\section{Bounds on the correlation energy from a convex coupling-constant integrand}
\label{app:convex}

\subsection{Definitions and premises}

Let $n$ be a fixed electron density and $0\le\lambda\le 1$ the coupling constant. Among all normalised antisymmetric states with density $n$, let $\Psi_\lambda$ minimise $\langle \hat T+\lambda \hat V_{ee}\rangle$. The minimum is assumed to be attained for each $\lambda$, and $\Psi_0$ is assumed to be a single determinant. Write $T_\lambda$ and $V_\lambda$ for the expectation values of $\hat T$ and $\hat V_{ee}$ in $\Psi_\lambda$, and $F_\lambda=T_\lambda+\lambda V_\lambda$ for the minimum. With the Hartree energy $U_H[n]$, the integrand is $W_\lambda=V_\lambda-U_H$, and $W_0=E_x$ is the exchange energy. Its correlation part is
\begin{equation}
w(\lambda)=W_\lambda-W_0=V_\lambda-V_0,\qquad w(0)=0,\qquad w(1)=U_c .
\label{eq:w}
\end{equation}

Using $\Psi_\lambda$ as a trial state at coupling $\mu>\lambda$, and $\Psi_\mu$ as a trial state at $\lambda$, gives
\begin{equation}
(\mu-\lambda)V_\mu\le F_\mu-F_\lambda\le(\mu-\lambda)V_\lambda .
\label{eq:sandwich}
\end{equation}
Hence $V_\lambda$ and $w$ do not increase with $\lambda$. Summed over a subdivision of an interval, the two sides of \eqref{eq:sandwich} are lower and upper Riemann sums of a monotonic function, so $F_\mu-F_\lambda=\int_\lambda^\mu V_\nu\,d\nu$. The correlation energy and its kinetic part are therefore
\begin{equation}
E_c=F_1-F_0-V_0=\int_0^1 w(\lambda)\,d\lambda,\qquad
T_c=T_1-T_0=E_c-U_c\ge 0 ,
\label{eq:EcTc}
\end{equation}
where the last inequality holds because $\Psi_0$ minimises $\langle\hat T\rangle$. The second-order G\"orling--Levy energy $E_c^{\mathrm{GL2}}$ is the coefficient of $\lambda^2$ in $\int_0^\lambda w(\nu)\,d\nu$, so that
\begin{equation}
E_c^{\mathrm{GL2}}=\tfrac12 w'(0).
\label{eq:GL2}
\end{equation}

The remaining premises are that $U_c<0$ and that $w$ is twice continuously differentiable with $w''\ge0$ on $[0,1]$. With $b=T_c/|U_c|$, the result to be derived is
\begin{equation}
E_c^{\mathrm{GL2}}\le E_c\le\tfrac12U_c,\qquad
T_c\le|E_c|,\qquad 0\le b\le\tfrac12 .
\label{eq:result}
\end{equation}
From \eqref{eq:EcTc} and the definition of $b$ it also follows that
\begin{equation}
E_c=U_c+T_c=(1-b)\,U_c .
\label{eq:Ecb}
\end{equation}

\subsection{First derivation: tangent and chord}

A differentiable convex function lies on or above each of its tangents, and between two points of its graph it lies on or below the chord. The tangent at $\lambda=0$ and the chord from $\lambda=0$ to $\lambda=1$ give
\begin{equation}
\lambda\,w'(0)\le w(\lambda)\le\lambda\,U_c .
\label{eq:tc}
\end{equation}
Integration over $[0,1]$, with \eqref{eq:EcTc} and \eqref{eq:GL2}, yields
\begin{equation}
E_c^{\mathrm{GL2}}=\tfrac12w'(0)\le E_c\le\tfrac12U_c<0 .
\label{eq:A1}
\end{equation}
The upper bound is equivalent to $-U_c\le-2E_c$. Therefore
\begin{equation}
T_c=E_c-U_c\le E_c-2E_c=-E_c=|E_c| .
\label{eq:A2}
\end{equation}
For $b$, the area between chord and curve is, by \eqref{eq:Ecb},
\begin{equation}
\int_0^1\left[\lambda U_c-w(\lambda)\right]d\lambda
=\tfrac12U_c-E_c=|U_c|\left(\tfrac12-b\right).
\label{eq:area}
\end{equation}
The left side is non-negative, so $b\le\frac12$. Together with $T_c\ge0$ this completes \eqref{eq:result}.

Equation \eqref{eq:area} also settles the case of equality. If $b=\frac12$, a continuous non-negative function has zero integral and vanishes, so $w(\lambda)=\lambda U_c$. Conversely, a linear $w$ gives $b=\frac12$. In that case the exchange-correlation energy is
\begin{equation}
E_{xc}=\int_0^1W_\lambda\,d\lambda=\tfrac12\left(W_0+W_1\right)
=\tfrac12\left(E_x+W_1\right),
\label{eq:half}
\end{equation}
which is the trapezoid rule, or the half-and-half mixture of exchange and the fully coupled integrand. If the curve approaches its chord uniformly on the scale $|U_c|$, \eqref{eq:area} gives $b\to\frac12$.

\subsection{Second derivation: the mean coupling of the kinetic energy}

This route works with the growth of the kinetic energy along the connection. From $F_\lambda=T_\lambda+\lambda V_\lambda$ and $F_0=T_0$,
\begin{equation}
T_\lambda-T_0=\int_0^\lambda w(\nu)\,d\nu-\lambda w(\lambda),
\qquad
\frac{dT_\lambda}{d\lambda}=-\lambda\,w'(\lambda).
\label{eq:Tprime}
\end{equation}
Define the weight $p(\lambda)=w'(\lambda)/U_c$. Since $w'\le0$ and $U_c<0$, it is non-negative, and its integral over $[0,1]$ is $w(1)/U_c=1$. Integrating \eqref{eq:Tprime} and dividing by $|U_c|$ gives
\begin{equation}
b=\int_0^1\lambda\,p(\lambda)\,d\lambda .
\label{eq:mean}
\end{equation}
Thus $b$ is the mean coupling constant at which the potential correlation energy is gained.

Because $w''\ge0$ and $U_c<0$, the weight $p$ does not increase. The factors $\lambda-\mu$ and $p(\lambda)-p(\mu)$ then never have the same sign, and
\begin{equation}
0\ge\int_0^1\!\!\int_0^1(\lambda-\mu)\left[p(\lambda)-p(\mu)\right]d\lambda\,d\mu
=b-\tfrac12-\tfrac12+b=2b-1 .
\label{eq:cheb}
\end{equation}
Hence $b\le\frac12$. Equation \eqref{eq:Ecb} turns this into $E_c=(1-b)U_c\le\frac12U_c$, and
\begin{equation}
\frac{T_c}{|E_c|}=\frac{b}{1-b}\le1 .
\label{eq:B2}
\end{equation}
For the lower bound, $p(\lambda)\le p(0)$ implies
\begin{equation}
1-b=\int_0^1(1-\lambda)\,p(\lambda)\,d\lambda\le\tfrac12p(0).
\label{eq:B3}
\end{equation}
Multiplication by the negative number $U_c$ reverses the inequality and gives $E_c\ge\frac12U_c\,p(0)=\frac12w'(0)=E_c^{\mathrm{GL2}}$. All parts of \eqref{eq:result} are again obtained.

The mean also gives the limit of static correlation, understood here as a gain of $U_c$ concentrated at small coupling. Suppose that a fraction $1-\eta$ of $U_c$ is gained for $\lambda\le\delta$. Splitting \eqref{eq:mean} at $\delta$ gives
\begin{equation}
b\le\delta(1-\eta)+\eta\le\delta+\eta .
\label{eq:static}
\end{equation}
If $\delta$ and $\eta$ both tend to zero, so does $b$, and $E_c/U_c\to1$.

\subsection{The two-legged curve}

Replace $w$ by two straight legs through $(0,0)$, $(\beta,h)$ and $(1,U_c)$, with $0<\beta<1$. Their area is
\begin{equation}
\tfrac12\beta h+\tfrac12(1-\beta)(h+U_c)=\tfrac12\left[h+(1-\beta)U_c\right].
\label{eq:legs}
\end{equation}
Area preservation alone leaves one free parameter. Fix it by placing the break at the mean height of the curve, $h=E_c$. Equating the area to $E_c$ then gives $(1-\beta)U_c=E_c$, and comparison with \eqref{eq:Ecb} shows $\beta=b$. The slopes of the legs are $(1-b)U_c/b$ and $bU_c/(1-b)$. The second is at least as large as the first precisely when $b\le\frac12$, so the bound on $b$ is the condition that the two-legged curve be convex as well.

\subsection{A model pair of dangling bonds}

Consider two electrons in two equivalent orbitals, a model of a pair of dangling bonds at a silicon surface. The operator $\hat T$ is hopping with amplitude $-t$, $t>0$, and $\hat V_{ee}$ costs $U>0$ for each doubly occupied orbital. The site occupations play the role of the density and are fixed at one electron each. In the basis of the doubly occupied bonding and antibonding orbitals,
\begin{equation}
\hat T+\lambda\hat V_{ee}=
\begin{pmatrix}
-2t+\lambda U/2 & \lambda U/2\\
\lambda U/2 & 2t+\lambda U/2
\end{pmatrix}.
\label{eq:H}
\end{equation}
With $\kappa=U/(4t)$ its lower eigenvalue is
\begin{equation}
F_\lambda=\tfrac12\lambda U-2t\sqrt{1+\kappa^2\lambda^2}.
\label{eq:F}
\end{equation}
This is negative and lies below the triplet energy $0$ and the odd singlet energy $\lambda U$. Its state is therefore the ground state without a constraint. By symmetry it has the prescribed occupations, so it also solves the constrained problem. Differentiation and subtraction of $V_0=U/2$ give
\begin{equation}
w(\lambda)=-\frac{2t\kappa^2\lambda}{\sqrt{1+\kappa^2\lambda^2}},\qquad
w''(\lambda)=\frac{6t\kappa^4\lambda}{(1+\kappa^2\lambda^2)^{5/2}}\ge0 .
\label{eq:wmodel}
\end{equation}
The convexity premise is thus proved for this model. With $s=\sqrt{1+\kappa^2}$ the energies are
\begin{equation}
\begin{aligned}
E_c^{\mathrm{GL2}}&=-t\kappa^2, & E_c&=-2t(s-1),\\
U_c&=-\frac{2t\kappa^2}{s}, & T_c&=2t\left(1-\frac1s\right),
\end{aligned}
\label{eq:energies}
\end{equation}
and, since $\kappa^2=(s-1)(s+1)$,
\begin{equation}
b=\frac{1}{1+\sqrt{1+\kappa^2}},\qquad
\frac{E_c^{\mathrm{GL2}}}{E_c}=\frac{1}{2b}.
\label{eq:bmodel}
\end{equation}
For $\kappa\to0$ the integrand divided by $U_c$ becomes linear and $b\to\frac12$. For $\kappa\to\infty$ the gain moves to $\lambda\sim1/\kappa$ and $b\to0$. At fixed $U$, the second limit is reached by letting $t\to0$. Then $E_c$ and $U_c$ both tend to $-U/2$, while $E_c^{\mathrm{GL2}}=-U^2/(16t)$ diverges.

Table~\ref{tab:pair} evaluates \eqref{eq:energies} and \eqref{eq:bmodel} for an assumed repulsion $U=1$~eV and two assumed hopping amplitudes, $t=0.5$~eV for a close pair and $t=0.02$~eV for a remote pair. The entries are properties of the model. Both columns satisfy each inequality in \eqref{eq:result}.

The chord bound in \eqref{eq:tc} is illustrated by the scaled integrand $w(\lambda)/|U_c|$ of the two pairs, plotted with their common chord for $U=1$~eV and $t=0.5$~eV (close pair) or $t=0.02$~eV (remote pair). The close pair stays near the chord, whereas the remote pair falls steeply at small $\lambda$ and then flattens. By \eqref{eq:area} the area between chord and curve is $\frac12-b$, which is 0.028 for the close pair and 0.426 for the remote pair.

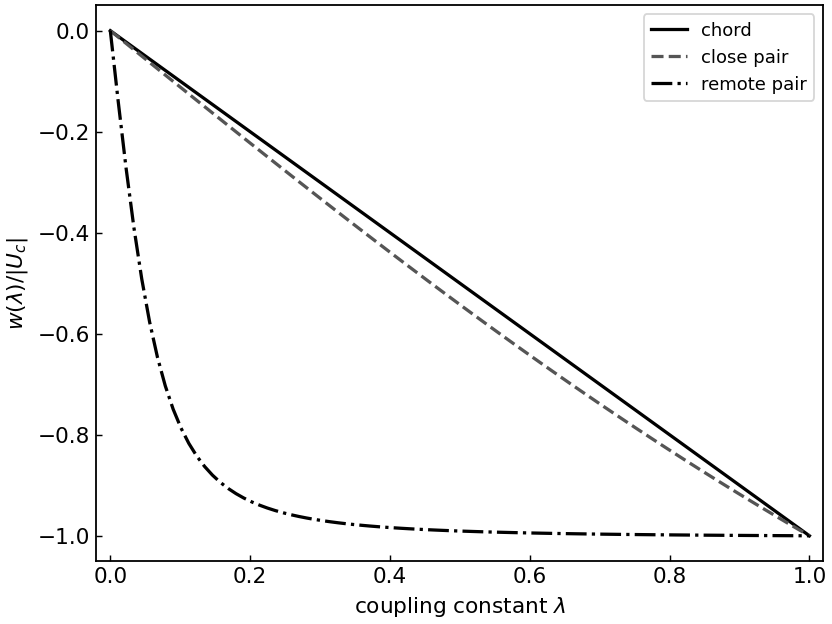

\begin{table}[h]
\caption{Correlation energies of the two-orbital model, in eV except for the dimensionless $\kappa$ and $b$.}
\label{tab:pair}
\centering
\begin{tabular}{lcc}
\hline
Quantity & Close pair & Remote pair\\
\hline
$\kappa$ & $0.500$ & $12.5$\\
$E_c^{\mathrm{GL2}}$ & $-0.125$ & $-3.12$\\
$E_c$ & $-0.118$ & $-0.462$\\
$U_c/2$ & $-0.112$ & $-0.249$\\
$T_c$ & $0.106$ & $0.0368$\\
$b$ & $0.472$ & $0.0739$\\
\hline
\end{tabular}
\end{table}

\subsection{What each route assumes}

Both routes take from the variational principle the area formula and $T_c=E_c-U_c\ge0$, and both need $U_c<0$. Both take convexity as a premise: inequality \eqref{eq:sandwich} fixes the sign of $w'$, whereas \eqref{eq:result} rests on the sign of $w''$.

The tangent-and-chord route uses the values of $w$. Its upper bound, and with it the bounds on $T_c$ and $b$, needs the chord inequality alone and no derivative. The lower bound needs in addition a finite slope at $\lambda=0$. The equality case needs continuity.

The mean-coupling route uses the slope of $w$. It assumes that $w$ is the integral of $w'$ and that $w'$ does not decrease; a second derivative is not needed for \eqref{eq:cheb}. The lower bound again needs a finite $w'(0)$. The sign $w'\le0$ makes $p$ a probability density and is needed for the static-correlation estimate \eqref{eq:static}, but not for $b\le\frac12$.